**Rotational invariance of the electron-phonon coupling**

A rigid rotation of all nuclei carries the electronic states along and leaves their energies unchanged. This fixes one combination of the first-order electron-phonon matrix elements. The sum rule is derived below for a finite system, applied to the deformation-potential tensor, and then used to find the coupling of π states to flexural displacements of a flat graphene sheet.

**1. Premises and conventions**

Consider a finite fragment with clamped nuclei at positions τ_κ and no external field. The one-electron Hamiltonian is

H(τ) = p²/2m + V(r; τ),

where τ without an index stands for all nuclear positions. Positions and the angular momentum L = r × p refer to the same fixed origin. V is assumed differentiable in the τ_κ, and the states considered are bound, so that the matrix elements below exist. Indices i, j, k denote Cartesian components, and ε_ijk with three indices is the antisymmetric symbol.

The potential is assumed to turn with the nuclei. For every proper rotation R,

V(Rr; Rτ) = V(r; τ).  (1)

A sum of spherical atomic potentials v_κ(|r − τ_κ|) satisfies (1), because rotations preserve distances.

For nuclear displacements u_κ the first-order electron-phonon operator is

δH = Σ_κ u_κ · ∂H/∂τ_κ.  (2)

**2. Covariance of the Hamiltonian**

Let R be the rotation by an angle θ about the unit vector n, and let

U = exp(−iθ n·L/ħ).

This operator acts on wave functions as (Uψ)(r) = ψ(R⁻¹r). Hence

U V(r; τ) U† = V(R⁻¹r; τ) = V(r; Rτ),

where the last equality is (1) with r replaced by R⁻¹r. Since p² commutes with L, the kinetic energy is unchanged. Therefore

H(Rτ) = U H(τ) U†.  (3)

With spin-orbit coupling the Hamiltonian contains the further term

H_so = (ħ/4m²c²) σ·(∇V × p).

Now take U = exp(−iθ n·J/ħ), with J = L + S and S = ħσ/2. Conjugation by U replaces r, p and σ by R⁻¹r, R⁻¹p and R⁻¹σ. Differentiating (1) gives ∇V(R⁻¹r; τ) = R⁻¹∇V(r; Rτ). All three vectors in the triple product thus acquire the same factor R⁻¹. A proper rotation preserves a triple product, so H_so also obeys (3), with J in place of L.

**3. The sum rule**

Differentiate (3) with respect to θ at θ = 0. On the left, each nucleus moves at the rate n × τ_κ, which gives

Σ_κ (n × τ_κ)·∂H/∂τ_κ = n·Σ_κ τ_κ × ∂H/∂τ_κ.

On the right, dU/dθ = −(i/ħ) n·L and dU†/dθ = +(i/ħ) n·L, which gives −(i/ħ)[n·L, H]. Since n is arbitrary,

Σ_κ τ_κ × ∂H/∂τ_κ = −(i/ħ)[L, H].  (4)

Without spin-orbit coupling V alone depends on the nuclear positions, and ∂H/∂τ_κ = ∂V/∂τ_κ. With spin-orbit coupling L becomes J, and the derivative acts on the whole of H, including H_so.

The sign can be checked directly in the spinless case. For any ψ,

[L, V]ψ = −iħ r × ∇(Vψ) + iħ V r × ∇ψ = −iħ (r × ∇V)ψ.

The right side of (4) is therefore −r × ∇V. The first-order change of (1) under r → r + θ n × r and τ_κ → τ_κ + θ n × τ_κ gives the same relation,

r × ∇V + Σ_κ τ_κ × ∂V/∂τ_κ = 0.

Now take eigenstates H|n⟩ = E_n|n⟩. Then

⟨m|[L, H]|n⟩ = (E_n − E_m) L_mn,

and (4) becomes

⟨m|Σ_κ τ_κ × ∂H/∂τ_κ|n⟩ = (i/ħ)(E_m − E_n) L_mn.  (5)

This vanishes whenever E_m = E_n, both for diagonal elements and for elements between different states of one degenerate level.

**4. Symmetry of the deformation-potential tensor**

Let the displacement be homogeneous, u_κi = Σ_j G_ij τ_κj, with displacement gradient G_ij = ∂u_i/∂x_j. Equation (2) becomes

δH = Σ_ij G_ij D_ij,  D_ij = Σ_κ τ_κj ∂H/∂τ_κi.  (6)

The antisymmetric part of G is an infinitesimal rotation. With the rotation vector w = ½ ∇ × u,

½(G_ij − G_ji) = −Σ_k ε_ijk w_k,

and its displacement is w × τ_κ. Its contribution to (6) is

δH_A = w·Σ_κ τ_κ × ∂H/∂τ_κ = −(i/ħ)[w·L, H].

Let P project onto one level of energy E. By (5), P δH_A P = 0. First-order perturbation theory, degenerate if necessary, then gives no shift and no splitting.

The components of the vector product in (4) are differences of the D_ij. For example,

D_zy − D_yz = Σ_κ (y_κ ∂H/∂z_κ − z_κ ∂H/∂y_κ) = −(i/ħ)[L_x, H].  (7)

Projection onto the level makes the right side vanish, and the other two components behave likewise. Hence

P D_ij P = P D_ji P.  (8)

For a nondegenerate level the deformation-potential tensor Ξ_ij = ⟨n|D_ij|n⟩ is symmetric. The first-order shift Σ_ij G_ij Ξ_ij then depends on the strain ½(G_ij + G_ji) alone.

**5. Flexural displacements: the linear term**

Place a flat fragment of graphene in the plane z = 0 and leave out spin-orbit coupling. A flexural displacement has the form u_κ = (0, 0, h(x_κ, y_κ)).

Let M be the reflection z → −z, and take a potential that is covariant under M as well, as a sum of spherical atomic potentials is. Reflection reverses each nuclear height, so that at the flat geometry

M (∂H/∂z_κ) M⁻¹ = −∂H/∂z_κ.

The operator is odd. The π states are odd under M and the σ states are even. A matrix element of an odd operator between two states of equal parity vanishes, so

⟨π|Σ_κ h_κ ∂H/∂z_κ|π′⟩ = 0  (9)

for every profile h. Flexural modes have no linear coupling within the π states.

The sum rule fixes the linear coupling between π and σ states in the long-wave limit. Take h = h₀ sin(qy). For a finite fragment, h/(h₀q) tends to y as q → 0, and the operator in (2) divided by h₀q tends to D_zy. Since all z_κ = 0, D_yz vanishes, and (7) yields

⟨σ|D_zy|π⟩ = (i/ħ)(E_σ − E_π)⟨σ|L_x|π⟩.  (10)

**6. Flexural displacements: the quadratic term**

Now tilt the sheet by h = sy with slope s, holding the in-plane coordinates fixed. A nucleus moves from (x, y, 0) to (x, y, sy). The same final position results from two steps:

1. Stretch y by the factor √(1 + s²) within the plane.
2. Rotate about the x axis by θ = arctan s.

By (3) the second step changes no energy. The tilted sheet therefore has the same levels as a flat sheet with strain √(1 + s²) − 1 = s²/2 + O(s⁴) along y. For an isolated level, whose H is assumed expandable in s, the shifts through order s² are the eigenvalues of

½ s² P D_yy P.  (11)

For a nondegenerate π level this is ½ s² Ξ_yy. The π states thus couple to the square of the slope, through an in-plane deformation potential.

It is instructive to recover (11) from perturbation theory. Write the tilted Hamiltonian as H + sH₁ + s²H₂. Since θ = s + O(s³), expanding U(H + ½s²D_yy)U† gives

H₁ = −(i/ħ)[L_x, H],
H₂ = ½D_yy − (1/2ħ²)[L_x, [L_x, H]].

For a π level of energy E that contains no σ state, HP = PH = EP. Expanding the double commutator,

P[L_x, [L_x, H]]P = P(L_x²H − 2L_xHL_x + HL_x²)P = 2P L_x(E − H)L_x P.

The direct second-order term is therefore

P H₂ P = ½P D_yy P − (1/ħ²)P L_x(E − H)L_x P.  (12)

The linear coupling acts twice through the σ states. From H₁P = −(i/ħ)(E − H)L_xP and its adjoint,

P H₁(E − H)⁻¹H₁ P = (1/ħ²)P L_x(E − H)L_x P.  (13)

The inverse acts on σ states, where E − H has no zero by assumption. The sum of (12) and (13) is ½P D_yy P, in agreement with (11). The indirect term (13) is cancelled by its counterpart in the direct term.

**7. Numerical illustration: a tilted honeycomb sheet**

Consider a model graphene sheet with orthonormal orbitals s, p_x, p_y and p_z on each atom and nearest-neighbour hopping. For a bond from sublattice A to sublattice B with length d and direction cosines c_a, let f = exp[−β(d/a − 1)], where a is the unstrained bond length. The hopping elements are

⟨A,s|H|B,s⟩ = −v_s f
⟨A,s|H|B,b⟩ = v_sp c_b f
⟨A,a|H|B,s⟩ = −v_sp c_a f
⟨A,a|H|B,b⟩ = [−t δ_ab + (v_σ + t)c_a c_b] f

In the orbital labels, a and b stand for x, y or z. The p orbitals have energy zero and the s orbitals have energy −E_s. The assumed parameters are v_s = 5 eV, v_sp = 5 eV, v_σ = 5 eV, t = 3 eV, E_s = 8 eV and β = 3.

Rotating every bond rotates the p orbitals on each site. The matrix H thus obeys (3), with U generated by the on-site angular momentum ℓ, for which ℓ_x|z⟩ = −iħ|y⟩. The derivation of (4) used no other property, so the rule holds here with bond vectors in place of nuclear positions and ℓ in place of L.

Bloch phases are attached to lattice translations, and the wave-vector label is carried along with the lattice, so the phases stay fixed under deformation. At a corner of the Brillouin zone the three bonds, with flat directions (0, 1), (−√3/2, −1/2) and (√3/2, −1/2), have phases 1, ζ and ζ*, where ζ = exp(2πi/3).

Because 1 + ζ + ζ* = 0, the two p_z orbitals form a π doublet at zero energy. Diagonalising the flat eight-by-eight matrix puts the nearest σ level at 7.34 eV, so the doublet is isolated.

*Linear term.* Since H|A,z⟩ = 0, the sum rule gives

D_zy|A,z⟩ = (i/ħ)Hℓ_x|A,z⟩ = H|A,y⟩.

The phase-weighted sums of c_y, c_xc_y and c_y² are 3/2, 3i/4 and 3/4. The vector H|A,y⟩ therefore has the norm

g = (3/2)√[v_sp² + (v_σ + t)²/2] = 11.3 eV.

It lies entirely in the σ orbitals, and the π block of D_zy is zero.

*Quadratic term.* In the tilted sheet d/a = √(1 + s²c_y²), where c_y belongs to the flat bond, and the squared direction cosine along z is s²c_y² + O(s⁴). Summing the p_z hopping over the bonds gives the direct off-diagonal element

(3/4)(v_σ + t)s² + (3/8)βt s².

The indirect element from (13) is −⟨A,y|H|B,y⟩s² = −(3/4)(v_σ + t)s². Their sum is (3/8)βt s², so the doublet splits by

Δ = (3/4)βt s².

Choose s equal to the largest slope of a sinusoidal flexural wave of amplitude 0.1 nm and wavelength 10 nm, s = 2π × amplitude/wavelength = 0.0628. The uniformly tilted model sheet then has the following values:

- Linear π–σ coupling, gs: 712 meV
- Linear coupling within the π doublet: 0
- Direct quadratic element: 37.0 meV
- Indirect quadratic element: −23.7 meV
- Net quadratic element: 13.3 meV
- Splitting Δ: 26.6 meV

Diagonalising the full matrix of the tilted sheet gives a splitting of 26.5 meV, which agrees with the second-order result to within one percent. The flat sheet stretched by √(1 + s²) along y has the same eight levels as the tilted one. In this model the π doublet therefore responds to the tilt through the strain s²/2, while its linear response vanishes.

The direct quadratic term alone gives far too large a splitting, whereas the net second-order result Δ follows the full diagonalisation at small amplitudes and rises above it at larger ones. The curves show the splitting of the π doublet in the uniformly tilted sheet against the wave amplitude that sets the slope s, with the wavelength fixed at 10 nm and the model parameters as given above.

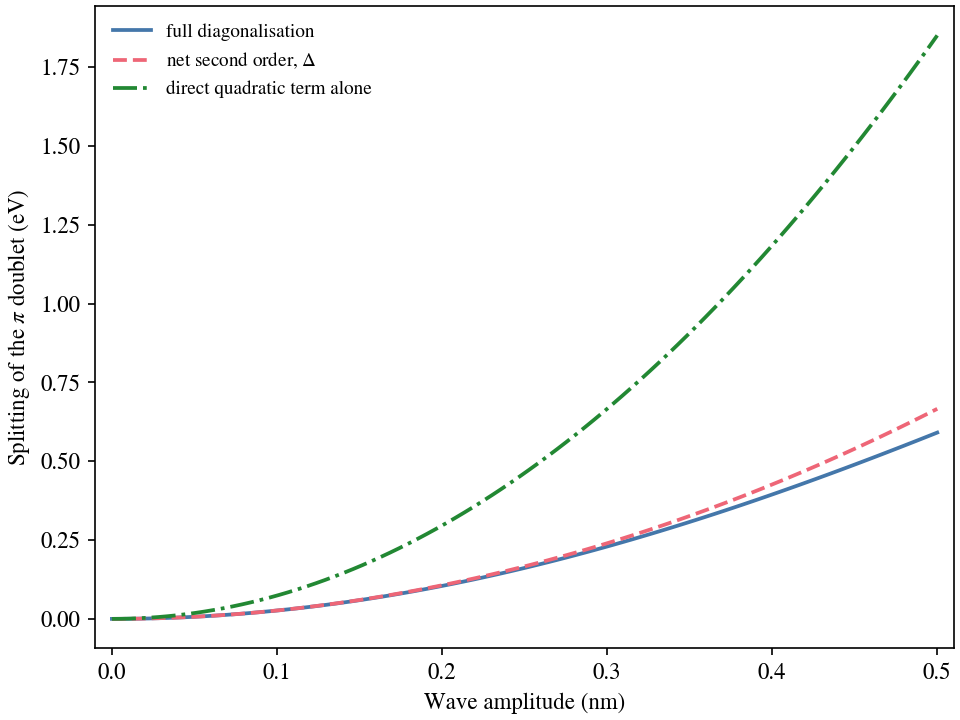

